\section*{Permittivity from a polarisation null of roughness scatter}

\subsection*{Problem}

A model III--V semiconductor wafer is lit at $\lambda=1064$ nm with p-polarised light. An analyser passes p-polarised scatter. Polar angles are measured from the surface normal: $\theta_i=70^\circ$ for incidence, $\theta_s=65^\circ$ for detection. The detector moves in azimuth at fixed $\theta_s$, and its signal vanishes at two stage readings:
\begin{equation}
R_+=114.03^\circ,\qquad R_-=66.77^\circ .
\end{equation}
These data are made for the exercise and rounded to hundredths of a degree. Standard errors, taken as independent, are $\sigma_R=0.03^\circ$ for each reading (rounding included) and $\sigma_\theta=0.02^\circ$ for each polar angle.

Infer the relative permittivity $\varepsilon$ and the stage reading $\phi_0$ of the forward plane of incidence.

\subsection*{Premises}

\begin{itemize}
\item The substrate is semi-infinite, homogeneous, isotropic and non-magnetic, with real $\varepsilon>1$. Vacuum lies above it.
\item The surface $z=h(\mathbf r)$ has small slopes and $k|h|\ll1$, with $k=2\pi/\lambda$. Scatter is kept to first order in $h$.
\item The azimuth $\phi$ is zero in the forward plane of incidence, which contains the specular beam.
\end{itemize}

\subsection*{Null condition}

Let unprimed fields belong to the incident wave, and primed fields to a p-polarised wave sent from the detector to the smooth surface. The boundary-perturbation theorem with Lorentz reciprocity gives the scattered amplitude
\begin{equation}
A\propto\int h\left[(\varepsilon-1)\,\mathbf E_\parallel\!\cdot\mathbf E'_\parallel+\left(1-\frac1\varepsilon\right)D_\perp D'_\perp\right]d^2r ,
\end{equation}
with $D$ in units of $\varepsilon_0E$.

Write $w_j=\sqrt{\varepsilon-\sin^2\theta_j}$, and let $\hat{\mathbf s}$ be the in-plane unit vector towards the detector, so $\hat{\mathbf x}\cdot\hat{\mathbf s}=\cos\phi$. For unit magnetic amplitude in the substrate, $\mathbf D=-\mathbf k\times\mathbf H/\omega$ gives, up to a common factor and the in-plane phases,
\begin{equation}
\mathbf E_\parallel=-\frac{w_i}{\varepsilon}\hat{\mathbf x},\quad D_\perp=-\sin\theta_i,\quad
\mathbf E'_\parallel=\frac{w_s}{\varepsilon}\hat{\mathbf s},\quad D'_\perp=-\sin\theta_s .
\end{equation}
The bracket becomes
\begin{equation}
B=\frac{\varepsilon-1}{\varepsilon^2}\left[\varepsilon\sin\theta_i\sin\theta_s-w_iw_s\cos\phi\right].
\end{equation}
The phases turn the integral into the Fourier component $\tilde h$ at the in-plane wave-vector transfer, so $A\propto\tilde h\,B$. The zero of $B$ does not depend on the roughness spectrum:
\begin{equation}
\cos\phi_n=\frac{\varepsilon\sin\theta_i\sin\theta_s}{\sqrt{(\varepsilon-\sin^2\theta_i)(\varepsilon-\sin^2\theta_s)}} .
\end{equation}
If the right side is below one, nulls lie at $\pm\phi_n$.

\textbf{Check.} A uniform $h$ only shifts the phase of the specular beam, so its first-order amplitude must be proportional to the Fresnel coefficient $r_p=(\varepsilon\cos\theta-w)/(\varepsilon\cos\theta+w)$. With the transmission factor $t=2\varepsilon\cos\theta/(\varepsilon\cos\theta+w)$ restored for both waves, at $\theta_i=\theta_s=\theta$ and $\phi=0$,
\begin{equation}
t^2B=-4\cos^2\theta\;r_p .
\end{equation}

\subsection*{Inversion}

The readings are $R_\pm=\phi_0\pm\phi_n$. Hence
\begin{equation}
\phi_0=\frac{R_++R_-}2=90.40^\circ,\qquad
\phi_n=\frac{R_+-R_-}2=23.63^\circ .
\end{equation}
Put $a=\sin^2\theta_i$, $b=\sin^2\theta_s$, $c=\cos\phi_n$ and $u=1/\varepsilon$. Squaring the null condition gives
\begin{equation}
(1-au)(1-bu)=\frac{ab}{c^2}.
\end{equation}
The right side is positive, so the two factors share a sign. At the larger root both are negative, which means $\varepsilon<\min(a,b)<1$ and contradicts the premise. The smaller root remains:
\begin{equation}
\frac1\varepsilon=\frac{a+b-\sqrt{(a-b)^2+4a^2b^2/c^2}}{2ab}.
\end{equation}
The data give $\varepsilon=12.10$.

The null azimuth $\phi_n$ is plotted against $\varepsilon$ for fixed polar angles $\theta_i=70^\circ$ and $\theta_s=65^\circ$. It rises with $\varepsilon$, ever more slowly, and meets the measured $23.63^\circ$ at $\varepsilon=12.10$.

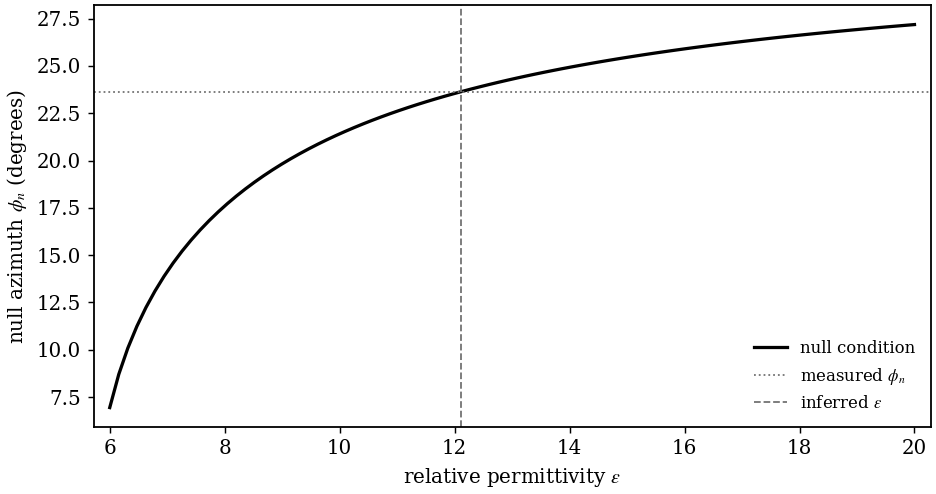

\subsection*{Error propagation}

Take the logarithm of the null condition and differentiate, with angles in radians:
\begin{equation}
-\tan\phi_n\,d\phi_n=-G\,d\varepsilon+\frac{\varepsilon\cot\theta_i}{\varepsilon-a}\,d\theta_i+\frac{\varepsilon\cot\theta_s}{\varepsilon-b}\,d\theta_s ,
\end{equation}
\begin{equation}
G=\frac1{2\varepsilon}\left(\frac a{\varepsilon-a}+\frac b{\varepsilon-b}\right).
\end{equation}
Half the difference of two independent readings has variance $\sigma_R^2/2$. Solving for $d\varepsilon$ and adding variances,
\begin{equation}
\sigma_\varepsilon^2=\frac1{G^2}\left[\frac{\tan^2\!\phi_n}{2}\sigma_R^2+\left(\frac{\varepsilon\cot\theta_i}{\varepsilon-a}\right)^2\!\sigma_\theta^2+\left(\frac{\varepsilon\cot\theta_s}{\varepsilon-b}\right)^2\!\sigma_\theta^2\right].
\end{equation}
The three terms contribute these standard errors to $\varepsilon$:
\begin{itemize}
\item azimuth readings: $0.026$;
\item incidence angle: $0.022$;
\item detection angle: $0.028$, the largest.
\end{itemize}

The stage zero has $\sigma_{\phi_0}=\sigma_R/\sqrt2$. Its error is uncorrelated with that of $\phi_n$, because the sum and difference of two independent readings of equal variance have zero covariance.

\subsection*{Result}

\begin{equation}
\varepsilon=12.10\pm0.04,\qquad
\phi_0=90.40^\circ\pm0.02^\circ .
\end{equation}
The refractive index follows from $n=\sqrt\varepsilon$ and $\sigma_n=\sigma_\varepsilon/(2n)$:
\begin{equation}
n=3.479\pm0.006.
\end{equation}
At the null the detector addresses the roughness period
\begin{equation}
\Lambda=\frac{\lambda}{\sqrt{a+b-2\sin\theta_i\sin\theta_s\cos\phi_n}}=2800\ \text{nm}.
\end{equation}
The amplitude of that period multiplies $B=0$, so it need not be known to infer $\varepsilon$.